## Appendix: Coupled-oscillator energy of a model sodium dimer

### Problem

Two sodium atoms are held at a distance $R$ = 10 $a_0$ (0.529 nm). Model each as a charge $-q$ of mass $m$, bound isotropically and harmonically, with angular frequency $\omega$, to a fixed charge $+q$. Take the assumed parameters $\alpha$ = 160 $a_0^3$ for the static polarisability volume (the SI polarisability divided by $4\pi\varepsilon_0$) and $\hbar\omega$ = 0.08 $E_\mathrm{h}$ (2.18 eV), where $a_0$ is the bohr and $E_\mathrm{h}$ the hartree. The oscillators are distinguishable and interact through the instantaneous, undamped point-dipole coupling.

For this model, find (a) the normal modes and the range of stability, (b) the ground-state interaction energy, and (c) its $R^{-6}$ and $R^{-12}$ contributions.

### Solution

**(a) Normal modes.** A displacement $\mathbf u$ creates the dipole $-q\mathbf u$. A static field $\mathbf F$ produces $\mathbf u=-q\mathbf F/(m\omega^2)$, so

$$\alpha=\frac{q^2}{4\pi\varepsilon_0 m\omega^2}.$$

With the third Cartesian axis joining atoms A and B, the dipole coupling is

$$V=\frac{q^2\,(\mathbf u_A\cdot\mathbf u_B-3u_{A3}u_{B3})}{4\pi\varepsilon_0R^3}=m\omega^2y\,\mathbf u_A^{\mathsf T}T\,\mathbf u_B,$$

where $y=\alpha/R^3$ and $T=\mathrm{diag}(1,1,-2)$. In the six mass-weighted coordinates $\boldsymbol\xi=\sqrt m\,(\mathbf u_A,\mathbf u_B)$, with conjugate momenta $\mathbf P$, the Hamiltonian becomes

$$H=\tfrac12\mathbf P^2+\tfrac12\boldsymbol\xi^{\mathsf T}C\boldsymbol\xi,\qquad C=\omega^2\begin{pmatrix}I_3&yT\\ yT&I_3\end{pmatrix},$$

where $I_3$ is the unit matrix. The in-phase and out-of-phase combinations $(\xi_{Ak}\pm\xi_{Bk})/\sqrt2$, $k=1,2,3$, diagonalise $C$. Its eigenvalues, the squared mode frequencies $\omega_j^2$, are $\omega^2(1\pm yT_{kk})$. The data give $y$ = (160 $a_0^3$)/(10 $a_0$)³ = 0.160, and hence:

| Mode | Degeneracy | $\omega_j/\omega$ | Value | $\hbar\omega_j$ (eV) |
|---|---|---|---|---|
| Axial, in phase | 1 | $\sqrt{1-2y}$ | 0.824621 | 1.795 |
| Transverse, out of phase | 2 | $\sqrt{1-y}$ | 0.916515 | 1.995 |
| Transverse, in phase | 2 | $\sqrt{1+y}$ | 1.077033 | 2.345 |
| Axial, out of phase | 1 | $\sqrt{1+2y}$ | 1.148913 | 2.501 |

A bound ground state requires every eigenvalue to be positive, that is $y<1/2$, or $R>R_c=(2\alpha)^{1/3}$ = 6.84 $a_0$. The given distance satisfies this condition. For $R<R_c$ the potential is unbounded below along the in-phase axial mode.

**(b) Interaction energy.** Each mode has the zero-point energy $\hbar\omega_j/2$, and each isolated atom has $3\hbar\omega/2$. The difference is

$$E=\frac\hbar2\sum_{j=1}^{6}\omega_j-3\hbar\omega=\frac{\hbar\omega}{2}(S-6),$$

$$S=\sqrt{1+2y}+\sqrt{1-2y}+2\sqrt{1+y}+2\sqrt{1-y}.$$

Here $S$ = 5.960630, so the model's interaction energy is

$E$ = (1.0885 eV) × (−0.03937) = **−42.85 meV**.

**(c) Expansion in distance.** For $|s|<1$ the binomial series gives

$$\sqrt{1+s}+\sqrt{1-s}=2+2\sum_{n=1}^{\infty}\binom{1/2}{2n}s^{2n}.$$

Inserting $s=2y$ once and $s=y$ twice yields, for $y<1/2$,

$$E=\hbar\omega\sum_{n=1}^{\infty}\binom{1/2}{2n}(4^n+2)\,y^{2n}=-\hbar\omega\left[\frac34y^2+\frac{45}{64}y^4+\cdots\right].$$

The first term is the London energy $-C_6/R^6$, with $C_6=\tfrac34\hbar\omega\alpha^2$ = 1536 $E_\mathrm{h}a_0^6$. The second is proportional to $R^{-12}$.

| Contribution | Energy (meV) | Share of $E$ (%) |
|---|---|---|
| $R^{-6}$ | -41.80 | 97.54 |
| $R^{-12}$ | -1.00 | 2.34 |
| Remainder | -0.05 | 0.12 |

Each binomial coefficient contains an odd number, $2n-1$, of negative factors, so every term is attractive and any truncation underestimates the model's binding. At the given distance, $|E|$ exceeds the magnitude of the London term by 2.5 %.

The full energy $E$ lies below both truncated series and pulls away from them as $R$ falls towards the stability limit $R_c$ = 6.84 $a_0$, the left edge of the plot, where the in-phase axial mode softens to zero frequency. With $\alpha$ = 160 $a_0^3$ and $\hbar\omega$ = 0.08 $E_\mathrm{h}$ held fixed, the three curves nearly coincide at the given distance, whereas at $R_c$ the full energy reaches 1.93 times the London term.

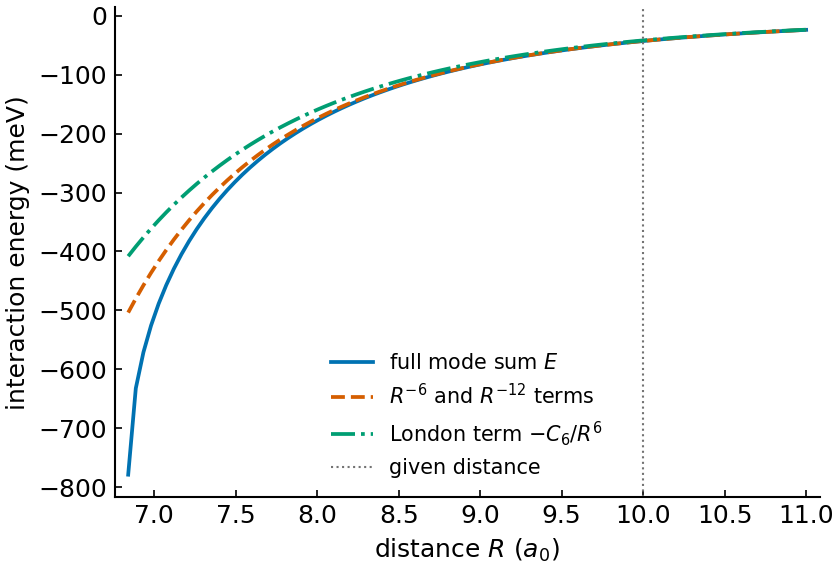

